# Lock-in tongues and the soliton lattice of a modulated phase

## 1. Model and premises

Ising spins $s=\pm1$ occupy a simple cubic lattice whose layers are labelled by an integer $j$. Set $k_B=1$ and the layer spacing to 1. The axial next-nearest-neighbour Ising (ANNNI) model is

$$H=-J_0\sum_{\text{in layer}}ss'-J_1\sum_{j,\,j+1}ss'+J_2\sum_{j,\,j+2}ss' .$$

The first sum runs over nearest-neighbour pairs within a layer. The second and third run over first and second neighbours along the axis. Take $J_0>0$ and $J_2>0$, and use the control parameter

$$\lambda=\frac{J_1}{4J_2},\qquad |\lambda|<1 .$$

The results hold under three premises.

1. **Mean field.** The state is a product over sites, with one magnetisation $m_j$ for each layer.
2. **Near the critical line.** The reduced temperature $t=(T-T_c)/T$ is small and negative, with $T_c$ taken at the given $\lambda$. Results are the leading terms as $t\to0$ near a fixed commensurate wave number.
3. **Slow envelope.** The amplitude and phase of the modulation vary little over one commensurate period. They are treated as functions of a continuous coordinate $z$, and terms that oscillate with $j$ are averaged over the period.

In a product state each bond contributes the product of two magnetisations, and each site has the entropy $\ln2-h(m_j)$. There are two in-layer bonds per site. Dropping the constant part of the entropy, the free energy of one column of sites is

$$F=\sum_j\left[-2J_0m_j^2-J_1m_jm_{j+1}+J_2m_jm_{j+2}+T\,h(m_j)\right],\tag{1}$$

$$h(m)=\tfrac12\left[(1+m)\ln(1+m)+(1-m)\ln(1-m)\right]=\frac{m^2}{2}+\frac{m^4}{12}+\frac{m^6}{30}+\dots$$

## 2. The critical line

Insert $m_j=\sum_q m_qe^{iqj}$. The quadratic part of (1), per site, is $\tfrac12\sum_q a(q)|m_q|^2$ with

$$a(q)=T-4J_0-2J_1\cos q+2J_2\cos2q .$$

Use $\cos2q=2\cos^2q-1$ and complete the square:

$$a(q)=T-T_c+4J_2(\cos q-\lambda)^2,\qquad T_c=4J_0+2J_2+4J_2\lambda^2 .\tag{2}$$

The paramagnet becomes unstable at $T=T_c$, at the wave numbers $\pm q_c$ given by $\cos q_c=\lambda$. As $\lambda$ falls from 1 to $-1$, $q_c$ runs continuously from 0 to $\pi$. Period 6 ($q_c=\pi/3$) occurs at $\lambda=1/2$. Period 4 ($q_c=\pi/2$) occurs at $\lambda=0$, that is, at $J_1=0$.

## 3. Landau expansion near a rational wave number

Choose $q_0=2\pi M/N$ with $M$ and $N$ coprime and $0<q_0<\pi$. Define the misfit $\delta=q_c-q_0$, and write

$$m_j=A\cos(q_0j+\phi)+\text{harmonics},\qquad \psi(z)=A\,e^{i\phi}.$$

A prime denotes $d/dz$. The local wave number is $q_0+\phi'$.

**Quadratic terms.** For $q$ and $q_c$ close to $q_0$, (2) becomes

$$a(q)\simeq Tt+2c\,(q-q_c)^2,\qquad c=2J_2\sin^2q_0 .$$

A wave of amplitude $A$ has $|m_{\pm q}|=A/2$ and contributes $a(q)A^2/4$ per site. Acting on $\psi$, the factor $q-q_c$ is the operator $-i\,d/dz-\delta$. The quadratic free energy per site is therefore

$$\frac{Tt}{4}|\psi|^2+\frac c2\,|\psi'-i\delta\psi|^2=\frac{Tt}{4}A^2+\frac c2\left[A'^2+A^2(\phi'-\delta)^2\right].$$

**Quartic term.** With $\theta_j=q_0j+\phi$,

$$\cos^4\theta_j=\tfrac38+\tfrac12\cos2\theta_j+\tfrac18\cos4\theta_j .$$

The constant gives $(T/12)(3/8)A^4=TA^4/32$. The term in $2\theta_j$ averages to zero because $0<q_0<\pi$. The term in $4\theta_j$ averages to zero unless $q_0=\pi/2$.

**Harmonics.** By (2), a Fourier component away from $\pm q_c$ has $a>0$ at $T_c$. Such a component is driven by powers of $\psi$, and minimising over it leaves a power series in $\psi$ and $\psi^*$. Unless $q_0=\pi/2$, the quartic term drives a third harmonic of amplitude proportional to $A^3$, which contributes to the free energy at order $A^6$.

**Umklapp terms.** An umklapp term is one whose wave numbers add up to a nonzero multiple of $2\pi$. Its form follows from three symmetries of (1):

- translation by one layer, $\psi\to e^{iq_0}\psi$;
- spin reversal, $\psi\to-\psi$;
- reflection $j\to-j$, $\psi\to\psi^*$.

A monomial $\psi^r\psi^{*s}$ is invariant under the first two when $r-s$ is a multiple of $N$ and is even. The smallest positive value of $r-s$ is

$$n=\begin{cases}N,&N\text{ even},\\ 2{N},&N\text{ odd}.\end{cases}\tag{3}$$

Reflection requires $\psi^n$ and $\psi^{*n}$ to have the same coefficient. The lowest term that depends on $\phi$ itself is thus $wA^n\cos n\phi$ with real $w$. We suppose $w\neq0$. Since $N\ge3$, (3) gives $n=4$ for period 4 and $n\ge6$ for every other period.

Collecting the terms, the free energy per site is

$$f=\frac{Tt}{4}A^2+\frac{T}{32}A^4+\frac c2\left[A'^2+A^2(\phi'-\delta)^2\right]+wA^n\cos n\phi .\tag{4}$$

At leading order the factor $T$ in each coefficient is $T_c$ at $\lambda=\cos q_0$.

The entropy in (1) is local, so for $q_0\ne\pi/2$ the first nonlinear term that depends on the wave number is the third-harmonic term of order $A^6$. Competing with the stiffness $cA^2$, it shifts the preferred wave number by $O(A^4)$. We absorb this shift into $\delta$, where it moves the origin of the misfit.

## 4. The umklapp coefficient for periods 4 and 6

**Period 4.** For $q_0=\pi/2$, $\cos4\theta_j=\cos4\phi$ in every layer. The quartic term gives $(T/12)(1/8)A^4\cos4\phi$, so

$$w_4=\frac{T}{96},\qquad c=2J_2 .\tag{5}$$

As $w_4>0$, a minimum lies at $\phi=\pi/4$. There $m_j=(A/\sqrt2)(1,-1,-1,1,\dots)$: two layers up, two down.

**Period 6.** For $q_0=\pi/3$ there are two contributions of order $A^6$. The first is the sixth-order entropy term. The average over six layers is $\langle\cos^6\theta_j\rangle=(10+\cos6\phi)/32$, so the phase-dependent part is

$$\frac{T}{30}\,\frac{A^6}{32}\cos6\phi=\frac{TA^6}{960}\cos6\phi .$$

The second comes from the third harmonic, which lies at $3q_0=\pi$. Add $B(-1)^j$ to $m_j$. From $\cos^3\theta=(3\cos\theta+\cos3\theta)/4$ and $\cos3\theta_j=(-1)^j\cos3\phi$ follows $\langle(-1)^j\cos^3\theta_j\rangle=\tfrac14\cos3\phi$. The leading terms in $B$ are then

$$\tfrac12a(\pi)B^2+\frac{T}{12}A^3B\cos3\phi .$$

Their minimum lies at $B=-TA^3\cos3\phi/[12\,a(\pi)]$ and equals

$$-\frac{T^2A^6\cos^23\phi}{288\,a(\pi)}=-\frac{T^2A^6}{576\,a(\pi)}\,(1+\cos6\phi).$$

At $\lambda=1/2$, (2) gives $a(\pi)=9J_2$ and $T=T_c=4J_0+3J_2$. Adding the two contributions,

$$w_6=\frac{T}{960}\left(1-\frac{5T}{27J_2}\right),\qquad c=\tfrac32J_2 .\tag{6}$$

For $J_0>\tfrac35J_2$, $w_6$ is negative and a minimum lies at $\phi=0$. The pattern is $A(1,\tfrac12,-\tfrac12,-1,-\tfrac12,\tfrac12)$: three layers up, three down. For $J_0<\tfrac35J_2$ a minimum lies at $\phi=\pi/6$, and every third layer has zero magnetisation.

## 5. The phase functional

Hold $A$ constant; Section 8 examines this step. If $w>0$, shift the origin of $\phi$ by $\pi/n$, so that a minimum of the umklapp term lies at $\phi=0$. Apart from terms independent of $\phi$, (4) becomes

$$f_\phi=\frac K2(\phi'-\delta)^2+U(\phi),\qquad U=V(1-\cos n\phi),\tag{7}$$

$$K=cA^2,\qquad V=|w|A^n .$$

The first term is least for $\phi'=\delta$. The second is least for $\phi$ fixed at a multiple of $2\pi/n$. The locked (commensurate) state $\phi=0$ has $f_\phi=K\delta^2/2$.

Let $\langle\cdots\rangle$ now denote the average over a long stretch of $z$. Define the excess over the locked state and the mean slope,

$$\Delta f=\langle f_\phi\rangle-\frac K2\,\delta^2,\qquad \nu=\langle\phi'\rangle .$$

The mean wave number of the modulation is $\bar q=q_0+\nu$.

The functional is unchanged under $(\phi,\delta)\to(-\phi,-\delta)$, so take $\delta\ge0$. At fixed $\delta$, the replacement $\phi\to-\phi$ reverses the term $-K\delta\nu$ and leaves the rest unchanged. It therefore suffices to consider $\nu\ge0$.

For any constant $\varepsilon\ge0$ define

$$g(\phi)=\sqrt{2\,[U(\phi)+\varepsilon]\,K},\qquad \bar g(\varepsilon)=\frac{n}{2\pi}\int_0^{2\pi/n}g\,d\phi .$$

Since $g^2/K=2(U+\varepsilon)$, completing the square gives

$$f_\phi-\frac K2\,\delta^2=\frac K2\left(\phi'-\frac gK\right)^2+(g-K\delta)\,\phi'-\varepsilon .$$

The integral $\int g\,d\phi$ equals $\bar g\phi$ plus a periodic, hence bounded, function. So $\langle g\phi'\rangle=\bar g\nu$, and for every profile

$$\Delta f=\frac K2\left\langle\left(\phi'-\frac gK\right)^2\right\rangle+\left[\bar g(\varepsilon)-K\delta\right]\nu-\varepsilon .\tag{8}$$

The first term is non-negative. A suitable choice of $\varepsilon$ then gives the global minimum for each $\delta$.

## 6. The locking threshold

Put $\varepsilon=0$. With $U/V=2\sin^2(n\phi/2)$,

$$g=2\sqrt{KV}\,\left|\sin\frac{n\phi}{2}\right|,\qquad \bar g(0)=\frac4\pi\sqrt{KV},$$

because the mean of $|\sin|$ is $2/\pi$. If $K\delta<\bar g(0)$, both remaining terms of (8) are non-negative, and $\Delta f>0$ whenever $\nu>0$. Restoring both signs of $\delta$, the locked state is the minimum for

$$\boxed{\;|\delta|<\delta_c=\frac4\pi\sqrt{\frac VK}\;}\tag{9}$$

**One soliton.** A soliton is a wall across which $\phi$ advances from one minimum of $U$ to the next. The square in (8) vanishes when $\phi'=2\sqrt{V/K}\,\sin(n\phi/2)$. Separating variables gives $\ln\tan(n\phi/4)=z/\ell$ for a wall centred at $z=0$, that is,

$$\phi=\frac4n\arctan e^{z/\ell},\qquad \ell=\frac1n\sqrt{\frac KV}=\frac{4}{\pi n\,\delta_c}.\tag{10}$$

The phase advances by $2\pi/n$ over a length of order $\ell$. The free energy of the wall, per column, is

$$\sigma=\int_0^{2\pi/n}(g-K\delta)\,d\phi=\frac{2\pi K}{n}\,(\delta_c-\delta).$$

The threshold (9) is thus the misfit at which the cost of one wall changes sign.

## 7. The soliton lattice

Let $\delta>\delta_c$. The function $\bar g(\varepsilon)$ increases from $K\delta_c$ without bound, so there is one $\varepsilon>0$ with

$$\bar g(\varepsilon)=K\delta .$$

With this choice the term in $\nu$ drops out of (8), leaving $\Delta f\ge-\varepsilon$. Equality holds for $\phi'=g(\phi)/K$. This profile is the global minimum, and it lies below the locked state by $\varepsilon$. Its slope is positive and periodic in $\phi$, so it consists of equally spaced walls: a soliton lattice.

Introduce a modulus $0<k<1$ by $\varepsilon/V=2(1-k^2)/k^2$. Then

$$g=\frac{2\sqrt{KV}}{k}\sqrt{1-k^2\cos^2\frac{n\phi}{2}} .$$

Define the complete elliptic integrals

$$\mathbf K(k)=\int_0^{\pi/2}\frac{du}{\sqrt{1-k^2\sin^2u}},\qquad \mathbf E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2u}\;du .$$

The mean of the square root in $g$ is $2\mathbf E/\pi$. The condition $\bar g=K\delta$ becomes

$$\frac{\delta}{\delta_c}=\frac{\mathbf E(k)}{k}.\tag{11}$$

The wall spacing $L$ is the distance over which $\phi$ advances by $2\pi/n$. Substituting $u=n\phi/2$,

$$L=\int_0^{2\pi/n}\frac{K\,d\phi}{g}=2\ell\,k\,\mathbf K(k),\qquad \nu=\frac{2\pi}{nL}=\frac{\pi^2\delta_c}{4k\,\mathbf K(k)}.\tag{12}$$

Equations (11) and (12) give $\nu(\delta)$ in parametric form. A larger $\delta$ requires a larger $\varepsilon$, which raises $g$ and shortens $L$. Hence $\nu$ increases with $\delta$.

**Near the threshold.** Put $\eta=\delta/\delta_c-1$ and $k_1^2=1-k^2$. For $k_1\to0$, with $\Lambda=\ln(4/k_1)$, the elliptic integrals have the expansions

$$\mathbf K=\Lambda+O(k_1^2\Lambda),\qquad \mathbf E=1+\tfrac12k_1^2\left(\Lambda-\tfrac12\right)+O(k_1^4\Lambda).$$

With $1/k\simeq1+k_1^2/2$, (11) gives $\eta\simeq\tfrac12k_1^2(\Lambda+\tfrac12)$. Equation (12) gives $L/\ell\simeq2\Lambda$, so $k_1^2\simeq16\,e^{-L/\ell}$. Eliminating $k_1$,

$$\eta\simeq4\left(1+\frac L\ell\right)e^{-L/\ell}.\tag{13}$$

Take the logarithm: $L/\ell\simeq\ln(1/\eta)+\ln[4(1+L/\ell)]$. The ratio of the last term to $L/\ell$ tends to zero as $L\to\infty$. The soliton density therefore obeys

$$\boxed{\;\frac1L\simeq\frac{1}{\ell\,\ln\left[\delta_c/(\delta-\delta_c)\right]}\;}\qquad(\delta\to\delta_c^+).\tag{14}$$

The density vanishes continuously at the threshold. Since $\nu/\eta\to\infty$ there, $\bar q$ leaves the value $q_0$ with a vertical tangent.

**Far from the threshold.** Dividing (12) by (11) gives $\nu/\delta=\pi^2/(4\mathbf E\mathbf K)$. For small $k$,

$$\mathbf K=\frac\pi2\left(1+\frac{k^2}{4}+\frac{9k^4}{64}+\dots\right),\qquad \mathbf E=\frac\pi2\left(1-\frac{k^2}{4}-\frac{3k^4}{64}-\dots\right).$$

Their product is $(\pi^2/4)(1+k^4/32+\dots)$, and (11) gives $k\simeq\pi\delta_c/2\delta$. Thus

$$\frac\nu\delta\simeq1-\frac1{32}\left(\frac{\pi\delta_c}{2\delta}\right)^4,\tag{15}$$

and for $\delta\gg\delta_c$ the mean wave number $\bar q$ approaches $q_0+\delta$, which is $q_c$ up to the $O(A^4)$ shift of Section 3.

## 8. Widths of the tongues

The region of the $(\lambda,T)$ plane in which $\bar q=q_0$ is called a tongue. Its tip lies on the critical line at $\lambda=\cos q_0$. We measure its width $\Delta\lambda$ along a line of fixed $t$. From $\lambda=\cos q_c$,

$$\Delta\lambda=2\delta_c\sin q_0 .$$

**The case $n>4$.** For $\delta$ and $\phi'$ of order $\delta_c$, both terms of (7) are of order $V\propto A^n$. The amplitude is then fixed by the first two terms of (4), which are of order $A^4$:

$$\frac{Tt}{2}A+\frac T8A^3=0\quad\Longrightarrow\quad A^2=4|t| .$$

Now let $A$ change locally by a fraction $\alpha$. These two terms rise by $TA^4\alpha^2/8$, and the term in $A'^2$ adds a further non-negative cost. The phase terms change by an amount of order $V\alpha$ through $K$ and $V$, and of order $KA^4\delta_c\,\alpha$ through the $O(A^4)$ shift absorbed into $\delta$. Minimising gives $\alpha$ of order $(V+KA^4\delta_c)/(TA^4)$ and a gain of order $(V+KA^4\delta_c)^2/(TA^4)$. With $K\propto A^2$ and $\delta_c\propto A^{(n-2)/2}$ from (9), the gain relative to $V$ is $O(A^{n-4})+O(A^6)$. This vanishes as $t\to0$, which justifies the constant amplitude of Section 5.

Insert $V/K=|w|A^{n-2}/c$ and $A^2=4|t|$ in (9):

$$\boxed{\;\delta_c=\frac4\pi\sqrt{\frac{|w|}{c}}\;\bigl(4|t|\bigr)^{(n-2)/4}\;}\tag{16}$$

By (10) the wall width grows as $|t|^{-(n-2)/4}$, consistent with premise 3. For period 6 the tongue opens linearly:

$$\delta_c=\frac{16}{\pi}\sqrt{\frac{2|w_6|}{3J_2}}\;|t| .\tag{17}$$

**The case $n=4$.** The umklapp term is now of the same order as the quartic term, and the estimate of $\alpha$ does not tend to zero. The exponent follows instead from scaling. In (4) substitute

$$A=|t|^{1/2}\tilde A,\qquad z=|t|^{-1/2}\tilde z,\qquad \delta=|t|^{1/2}\tilde\delta .$$

Every term acquires the factor $t^2$, and $t$ disappears from the minimisation. The edge of the tongue lies at a fixed value of $\tilde\delta$, with the amplitude free to vary. The width is therefore proportional to $|t|^{1/2}$, which is the exponent $(n-2)/4$ at $n=4$.

Profiles of constant amplitude serve as trial states and bound the coefficient. In the locked state $\cos4\phi=-1$, and (4) with (5) reads

$$f=\left(\frac{Tt}{4}+\frac{c\delta^2}{2}\right)A^2+\frac{T}{48}A^4 .$$

Its minimum lies at $A^2=6|t|-12c\delta^2/T$. At this amplitude a soliton lattice has a lower free energy once $\delta$ exceeds the threshold (9), which is

$$\delta^2=\frac{16}{\pi^2}\,\frac{TA^2}{96\,c}=\frac{TA^2}{6\pi^2c}.$$

Solve the two relations together, with $c=2J_2$:

$$A^2=\frac{6\pi^2|t|}{\pi^2+2},\qquad \delta_c=\sqrt{\frac{T\,|t|}{2(\pi^2+2)J_2}} .\tag{18}$$

Letting the amplitude vary cannot raise the minimum free energy of the unlocked states. Hence (18) is an upper bound on the half-width of the period-4 tongue.

## 9. The staircase

The argument applies to each rational $M/N$ with $w\ne0$. At fixed $t$, the graph of $\bar q$ against $\lambda$ has a plateau at $2\pi M/N$ where the line of fixed $t$ crosses that tongue. For $n>4$ the plateau is left on both sides according to (14), and farther out $\bar q$ approaches $q_0+\delta$ according to (15).

Equation (3) fixes the exponent of each plateau. The fractions from $1/6$ to $1/4$ with $n\le16$ are:

| $M/N$ | $1/6$ | $3/16$ | $1/5$ | $3/14$ | $1/4$ |
|---|---|---|---|---|---|
| $n$ | 6 | 16 | 10 | 14 | 4 |
| exponent $(n-2)/4$ | 1 | $7/2$ | 2 | 3 | $1/2$ |

Take any finite set of such rationals. Their tips are distinct and their widths vanish as $t\to0$, so their plateaus are disjoint for small enough $|t|$. Between any two rationals lies another, so the set can be enlarged without end. A given $n$ belongs to finitely many fractions, so the added plateaus have ever larger exponents.

## 10. Numerical illustration

Take the simple cubic ANNNI model with the assumed ratio $J_0/J_2=$ 2, at $t=$ −0.01. The period-4 column follows from (5) and the trial state (18). The period-6 column follows from (6) and (17). The critical temperatures come from (2) and the wall widths from (10).

| Quantity | Period 4 | Period 6 |
|---|---|---|
| $\lambda$ at the tip | 0 | $1/2$ |
| $T_c/J_2$ at the tip | 10 | 11 |
| $c/J_2$ | 2 | 1.50 |
| $w/J_2$ | 0.104 | −0.0119 |
| $A$ at the edge | 0.223 (trial state) | 0.200 |
| $\delta_c$ (radians per layer) | at most 0.0649 | 0.00453 |
| $\Delta\lambda$ | at most 0.130 | 0.00785 |
| $\ell$ (layers) | 4.90 (trial state) | 46.8 |

Since $w_6<0$, the period-6 phase has three layers up and three down. Dividing $|t|$ by 4 halves the width of the period-4 tongue and quarters that of the period-6 tongue.

Just outside the period-6 tongue each wall advances the phase by $\pi/3$, which shifts the pattern by one layer. Solving (11) for $k$ and inserting it in (12) gives the soliton lattice:

| $\eta=\delta/\delta_c-1$ | $L/\ell$ from (12) | $L/\ell$ from (13) | $L$ (layers) | $\nu/\delta_c$ |
|---|---|---|---|---|
| 0.1 | 5.51 | 5.57 | 258 | 0.895 |
| 0.01 | 8.20 | 8.21 | 384 | 0.601 |
| 0.001 | 10.8 | 10.8 | 504 | 0.459 |

From the first row to the last, the distance from the edge of the tongue falls by a factor of 100, while the soliton density falls by a factor of 1.95.

The distance $\eta$ from the edge of the tongue is varied on a logarithmic scale in the figure, which shows $\nu/\delta_c=\pi^2\ell/2L$ from (11) and (12), a curve that is the same for every $n$ at constant amplitude. Near the edge it follows (13) and falls only logarithmically as $\eta\to0$. At the largest $\eta$ shown it joins (15) and approaches $\nu=\delta$, the value without the umklapp term.

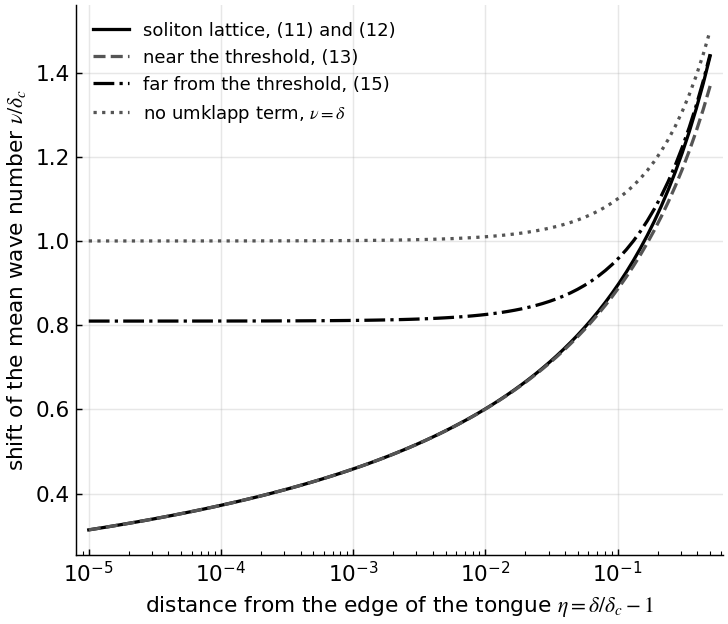

